# Domain-wall lattice modes and the Lamé band edges: limits and scaling

## Model and scales

I treat a model ferroelectric memory-oxide film whose polarization $P(x,t)$ lies parallel to flat domain walls and varies along their normal $x$. Then $\nabla\cdot\mathbf P=0$ and there is no bound charge in the bulk. The wall array is infinite, damping is left out, and the free-energy density is

$$f=-\tfrac a2P^2+\tfrac b4P^4+\tfrac g2P_x^2,\qquad a,b,g>0 .$$

With an inertia $\mu$ the equation of motion is $\mu P_{tt}=gP_{xx}+aP-bP^3$. Let $d$ be the distance between neighbouring walls. I have six quantities, $a,b,g,\mu,d,\omega$, and four independent dimensions (energy density, polarization, length, time), so two dimensionless groups remain:

$$\Omega=\omega/\omega_0,\quad \delta=d/\xi,\qquad \omega_0=\sqrt{a/\mu},\quad \xi=\sqrt{g/a}.$$

Hence $\Omega^2$ at a band edge is a function of $\delta$ alone. The coefficient $b$ sets the polarization scale $P_0=\sqrt{a/b}$ and drops out of the frequencies.

## From the wall lattice to Lamé

Convention: $k$ is the elliptic modulus, $0<k<1$, and $K(k)$ is the complete integral of the first kind. With $u=P/P_0$ and $s=x/\xi$, the static equation is $u''+u-u^3=0$. Since $\mathrm{sn}''=-(1+k^2)\,\mathrm{sn}+2k^2\,\mathrm{sn}^3$, it is solved by

$$u=A\,\mathrm{sn}(z,k),\quad z=\frac{s}{\sqrt{1+k^2}},\quad A^2=\frac{2k^2}{1+k^2}.$$

The distance in $z$ between neighbouring zeros of $u$ is twice $K(k)$, so

$$\delta=2\sqrt{1+k^2}\,K(k).$$

Both factors grow with $k$, so each $\delta>\pi$ fixes one $k$. Linearizing with $u+\eta(z)e^{-i\omega t}$ gives

$$-\eta''+6k^2\mathrm{sn}^2(z,k)\,\eta=E\eta,\qquad \Omega^2=\frac{E}{1+k^2}-1 .$$

This is the Lamé equation $-\psi''+N(N+1)k^2\mathrm{sn}^2\psi=E\psi$ with $N=2$.

## The algebraic edges

I put $X=\mathrm{sn}\,z$ and $R(X)=(1-X^2)(1-k^2X^2)$, so that $d^2/dz^2=R\,d^2/dX^2+\tfrac12R'\,d/dX$. For $N=1$, substitution gives $E=k^2,\,1,\,1+k^2$ with eigenfunctions $\mathrm{dn},\mathrm{cn},\mathrm{sn}$.

For $N=2$, three products are eigenfunctions:

- $\mathrm{cn}\,\mathrm{dn}$, with $E=1+k^2$;
- $\mathrm{sn}\,\mathrm{dn}$, with $E=1+4k^2$;
- $\mathrm{sn}\,\mathrm{cn}$, with $E=4+k^2$.

The other two come from the space spanned by $1$ and $X^2$. The Lamé operator $H$ maps it into itself:

$$H\,1=6k^2X^2,\qquad H\,X^2=-2+4(1+k^2)X^2 .$$

The characteristic equation is $E^2-4(1+k^2)E+12k^2=0$, hence

$$E_\mp=2(1+k^2)\mp2\sqrt{1-k^2+k^4},\qquad \psi_\mp=1-\tfrac12E_\mp\,\mathrm{sn}^2 z .$$

The functions for $E_-,\,1+k^2,\,1+4k^2,\,4+k^2,\,E_+$ have $0,1,1,2,2$ zeros per period of the potential. By the oscillation theorem for Hill's equation these are the first five edges, in that order. Ince's theorem for integer $N$ gives $N$ finite gaps. For $N=2$ their four edges and the bottom of the spectrum make five edges, and there are no others.

As an independent check I diagonalize $H$ in plane waves, using the nome $q=e^{-\pi K(k')/K(k)}$ with $k'^2=1-k^2$, the complete integral of the second kind $\mathcal E(k)$, and

$$k^2\mathrm{sn}^2z=1-\frac{\mathcal E}{K}-\frac{2\pi^2}{K^2}\sum_{n\ge1}\frac{nq^n}{1-q^{2n}}\cos\frac{n\pi z}{K}.$$

At $k^2=$ 0.6 the periodic matrix gives 1.4564, 4.6000 and 4.9436 for $E_-$, $4+k^2$ and $E_+$. The antiperiodic one gives 1.6000 and 3.4000 for $1+k^2$ and $1+4k^2$.

## One parameter for all five frequencies

Let $t=(1-k^2)/(1+k^2)$. Then $A^2=1-t$, and the identity $4(1-k^2+k^4)=(1+k^2)^2+3(1-k^2)^2$ turns the edges into

$$\Omega^2:\quad 1-\sqrt{1+3t^2},\quad 0,\quad \tfrac32(1-t),\quad \tfrac32(1+t),\quad 1+\sqrt{1+3t^2}.$$

The lowest band runs from a negative value up to zero, so for every $k<1$ the array is linearly unstable. At its bottom, $\psi_-$ has one sign everywhere, because $E_-<2$. The slope $u'$ alternates from wall to wall, and a wall moves by $-\eta/u'$ (with $u'$ taken per unit of the same coordinate). Neighbouring walls therefore move in opposite directions and approach in pairs. The zero edge, $\mathrm{cn}\,\mathrm{dn}\propto u'$, is the rigid translation. The oscillating modes fill the upper two bands.

## Dense walls: $\delta\to\pi$

Here $k\to0$ and the amplitude $A$ vanishes. I set $\epsilon=\delta/\pi-1$. From $K=\tfrac\pi2(1+\tfrac14k^2+\tfrac9{64}k^4+\dots)$ I get

$$\epsilon=\tfrac34k^2+\tfrac9{64}k^4+\dots,\qquad A^2=\tfrac83\epsilon-\tfrac{38}{9}\epsilon^2+\dots$$

The first gap, from $0$ to $\tfrac32(1-t)=\tfrac32A^2$, opens linearly:

$$\Delta_1=4\epsilon-\tfrac{19}{3}\epsilon^2+\dots$$

For the second gap I expand about $t=1$:

$$\Delta_2=1+\sqrt{1+3t^2}-\tfrac32(1+t)=\tfrac3{16}A^4+\dots=\tfrac43\epsilon^2+\dots$$

It opens one order later. The bottom of the spectrum is $\Omega^2=-1+4\epsilon+\dots$, which starts from the value $-1$ of the unpolarized state $u=0$ at zero wavenumber.

## Distant walls: $\delta\to\infty$

Now $k\to1$. With $p=1-k^2$ and $L=\ln(4/\sqrt p)$, $K=L+\tfrac p4(L-1)+\dots$. Multiplying by $\sqrt{1+k^2}=\sqrt2\,(1-\tfrac p4+\dots)$ removes the term $pL$:

$$\frac{\delta}{2\sqrt2}=L-\frac p4+\dots\quad\Rightarrow\quad p=Q\left(1-\tfrac12Q+\dots\right),\quad Q=16\,e^{-\delta/\sqrt2}.$$

In $t=p/(2-p)=\tfrac p2(1+\tfrac p2+\dots)$ the relative correction linear in $Q$ cancels as well, leaving

$$t\simeq8\,e^{-\delta/\sqrt2}.$$

The bands then scale as follows:

- lowest band: bottom at $-\tfrac32t^2+\tfrac98t^4+\dots$, so its width falls as $e^{-\sqrt2\,\delta}$;
- middle band: centre $\tfrac32$ and width $3t$, falling as $e^{-\delta/\sqrt2}$;
- top band: threshold $2+\tfrac32t^2+\dots$.

At $k=1$ the potential is $6\tanh^2z=6-6\,\mathrm{sech}^2z$. The edge pairs merge into the Pöschl–Teller bound states $E=2$ and $E=5$, while $E_+$ becomes the continuum threshold $6$. In frequencies these are the translation mode $\Omega^2=0$, the internal wall mode $\Omega^2=\tfrac32$ and the threshold $\Omega^2=2$.

## Where the crossovers lie

I compare widths in $\omega^2$. As $\delta$ grows, $t$ falls, the middle band narrows and both gaps widen, so each comparison below has one crossing.

**First gap equals middle band.** $\tfrac32(1-t)=3t$ gives $t=\tfrac13$, that is $k^2=\tfrac12$ and $\delta=$ 4.54.

**Second gap equals middle band.** $1+\sqrt{1+3t^2}-\tfrac32(1+t)=3t$ reduces to $23t^2+6t-1=0$, so $t=(4\sqrt2-3)/23$ and $\delta=$ 6.00.

Below the first value the middle band is wider than either gap. Above the second it is narrower than both.

How do the middle band and the two gaps share the range of $\Omega^2$ as the walls move apart? The plot shows the edges of the two oscillating bands, which depend on $\delta$ alone; the first gap reaches from zero up to the lowest curve, and the second lies between the upper two. The middle band narrows towards $\Omega^2=\tfrac32$ while both gaps widen, and the vertical lines mark the spacings 4.54 and 6.00 at which the first and then the second gap equals it in width.

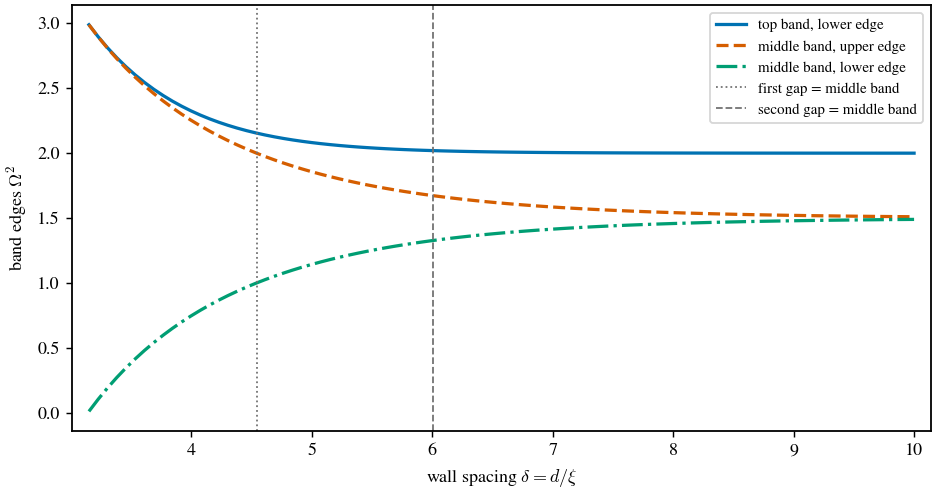

## Varying the material coefficients at fixed $d$

The condition $\delta>\pi$ reads $a>a_c=\pi^2g/d^2$. Just above $a_c$, $\epsilon\simeq(a-a_c)/(2a_c)$, and the lower edge of the middle band obeys

$$\mu\omega^2\simeq2(a-a_c).$$

For $a\gg a_c$ the same edge tends to $\mu\omega^2=\tfrac32a\,(1-t)$ with the exponential $t$ above. Raising $g$ at fixed $a$ runs through the same regimes backwards and ends at $g=ad^2/\pi^2$. The inertia rescales all frequencies as $\mu^{-1/2}$ in both regimes.

## The Lamé index $N$

The wall lattice fixes $N=2$, but the limits in $N$ test the structure.

**Small $k$, fixed $N$.** The lowest edge is $\tfrac12N(N+1)k^2$ to first order. For the next pair, the kinetic term is $\tfrac14(\pi/K)^2\simeq1-\tfrac12k^2$, and the potential adds its mean and a splitting:

$$E\simeq1-\tfrac12k^2+\tfrac12N(N+1)k^2\mp\tfrac14N(N+1)k^2 .$$

This returns $1,\,1+k^2$ for $N=1$ and $1+k^2,\,1+4k^2$ for $N=2$.

**Large $N$, fixed $k$ and level $n$.** Near a minimum $\mathrm{sn}^2z=z^2-\tfrac13(1+k^2)z^4+\dots$. With $\nu=k\sqrt{N(N+1)}$ the oscillator average is $\langle z^4\rangle=3(2n^2+2n+1)/(4\nu^2)$, so

$$E_n\simeq(2n+1)\nu-\tfrac14(1+k^2)(2n^2+2n+1).$$

This expansion about one minimum gives both edges of a band the same value. For $N=$ 20 and $k^2=$ 0.6 it yields 15.475 for $n=0$, against 15.479 from the plane-wave matrix.

## Numbers for the model film

I assume $\xi=$ 1 nm and $\hbar\omega_0=$ 8 meV. The smallest spacing is then the limit $\pi\xi=$ 3.14 nm, and the two crossovers lie at 4.54 nm and 6.00 nm. The uniform domain has its threshold at $\sqrt2\,\hbar\omega_0=$ 11.3 meV.

For four chosen spacings I solve $\delta=2\sqrt{1+k^2}\,K(k)$ for $k^2$. Columns 5 to 7 are the lower and upper edges of the middle band and the lower edge of the top band. The last column is $1/|\omega|$ at the bottom of the lowest band, the time in which that mode grows by a factor $e$.

| $d$ (nm) | $k^2$ | $t$ | $8e^{-\delta/\sqrt2}$ | $\hbar\omega_2$ (meV) | $\hbar\omega_3$ (meV) | $\hbar\omega_+$ (meV) | growth time (s) |
|---|---|---|---|---|---|---|---|
| 3.3 | 0.0663 | 0.876 | 0.776 | 3.46 | 13.4 | 13.4 | 9.10 × 10⁻¹⁴ |
| 4.5 | 0.488 | 0.344 | 0.332 | 7.94 | 11.4 | 11.8 | 2.03 × 10⁻¹³ |
| 6 | 0.793 | 0.116 | 0.115 | 9.21 | 10.3 | 11.4 | 5.83 × 10⁻¹³ |
| 10 | 0.987 | 0.00679 | 0.00679 | 9.76 | 9.83 | 11.3 | 9.89 × 10⁻¹² |

At $d=$ 3.3 nm the dense-wall series gives $\Delta_1=$ 0.186, and the full expression $\tfrac32(1-t)$ gives 0.187. At $d=$ 10 nm the distant-wall law for $t$ agrees with the full value to better than one part in a thousand. In the model, increasing the spacing from the first to the last row lengthens the growth time by a factor of 109: the instability slows exponentially, as $e^{\delta/\sqrt2}$ at large $\delta$, while the internal wall mode settles at $\sqrt{3/2}\,\hbar\omega_0=$ 9.80 meV.